Drift of bifluoride in buffered HF by ammonia loss: the equimolar bath

Statement

A bath of HF and NH₄F loses e mol of NH₃ per litre at constant volume and temperature. With K₂ = [HF₂⁻]/([HF][F⁻]),

d[HF₂⁻]/de = K₂([F⁻] − [HF]) / (1 + K₂([F⁻] + [HF])).   (1)

Bifluoride rises while [F⁻] > [HF] and falls while [F⁻] < [HF]. In an equimolar bath, made up with c mol/L each of HF and NH₄F, the first-order drift vanishes, and for −c < e < c

[HF₂⁻] = (2c + 1/K₂ − R)/2,   R = √(D² + 4e²),   D = √(1 + 4K₂c)/K₂.   (2)

This is a maximum at e = 0. Negative e denotes a fluoride-rich bath that becomes equimolar after losing |e| mol/L of NH₃.

Premises

K₂ is a constant concentration quotient. The fluoride species are HF, F⁻ and HF₂⁻. H⁺, OH⁻ and dissolved NH₃ are left out of the balances, and fluoride is neither evaporated nor consumed.

Proof of the general statement

The loss reaction is NH₄⁺ + F⁻ → NH₃(g) + HF. Write x = [HF₂⁻]. For initial totals a of HF and b of fluoride salt, the balances are

[HF] = a + e − x,   [F⁻] = b − e − x.

Hence d[HF]/de = 1 − dx/de and d[F⁻]/de = −1 − dx/de. Differentiating x = K₂[HF][F⁻] gives

dx/de = K₂([F⁻] − [HF]) − K₂([F⁻] + [HF]) dx/de,

which rearranges to (1). The denominator is positive, so the sign is that of [F⁻] − [HF].

Proof for the equimolar bath

With a = b = c, mass action becomes

x² − (2c + 1/K₂)x + c² − e² = 0.

At x = c − |e|, where the scarcer free species would be used up, the left side equals −(c − |e|)/K₂ < 0. This point therefore lies between the two roots, and the smaller root, (2), is the one with positive free concentrations. Its derivative is

dx/de = −2e/R.   (3)

The general statement gives the same: [F⁻] − [HF] = −2e, and 1 + K₂([F⁻] + [HF]) = 1 + 2K₂(c − x) = K₂R. The drop from the maximum is

x(0) − x(e) = (R − D)/2 = 2e²/(R + D),

with leading term e²/D. The free species do drift in first order: at e = 0, d[HF]/de = 1 and d[F⁻]/de = −1.

Numbers

Take a model bath with c = 0.5 mol/L and an assumed K₂ = 4 L/mol. Then D = 0.750 mol/L. Concentrations in mol/L are:

e = −0.2:  [HF] = 0.100,  [F⁻] = 0.500,  [HF₂⁻] = 0.200,  slope 0.471
e = 0:  [HF] = 0.250,  [F⁻] = 0.250,  [HF₂⁻] = 0.250,  slope 0
e = 0.2:  [HF] = 0.500,  [F⁻] = 0.100,  [HF₂⁻] = 0.200,  slope −0.471

The slopes come from (3). Inserting the concentrations of the last line into (1) gives −0.471, the same value. Ammonia loss thus carries the model bath from the first line up to the bifluoride maximum and down again to the last, while [HF] rises and [F⁻] falls throughout.

How can bifluoride hold steady near e = 0 while both free species drift? The plot shows the three concentrations against e for c = 0.5 mol/L and K₂ = 4 L/mol: [HF] and [F⁻] cross with opposite slopes at e = 0, where [HF₂⁻] has its flat maximum. That all three curves meet there is particular to these values of c and K₂.

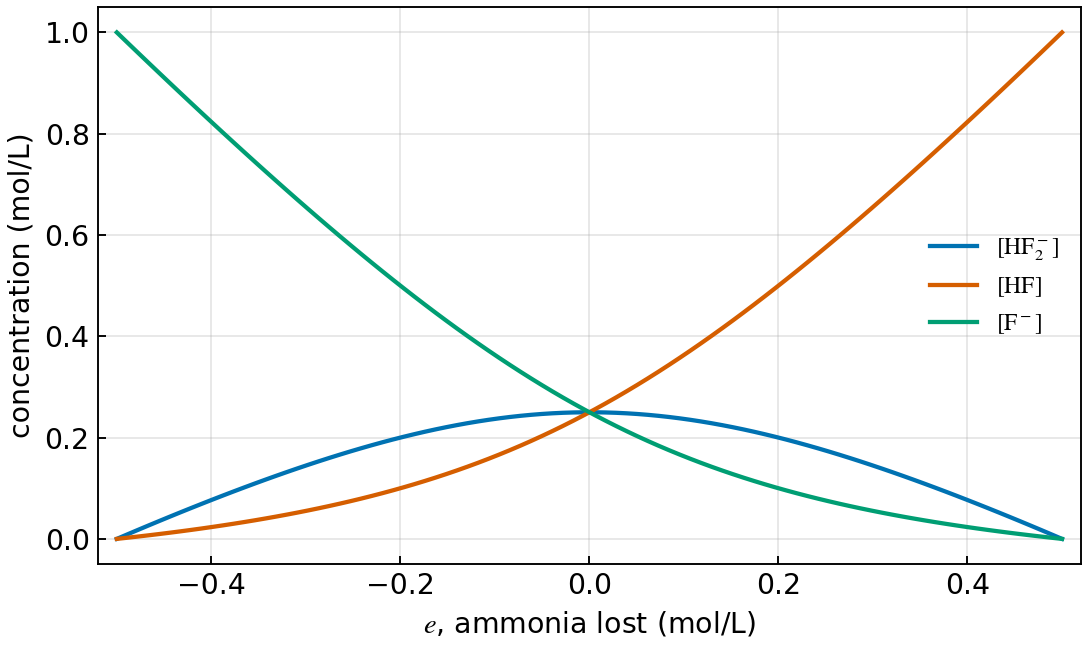

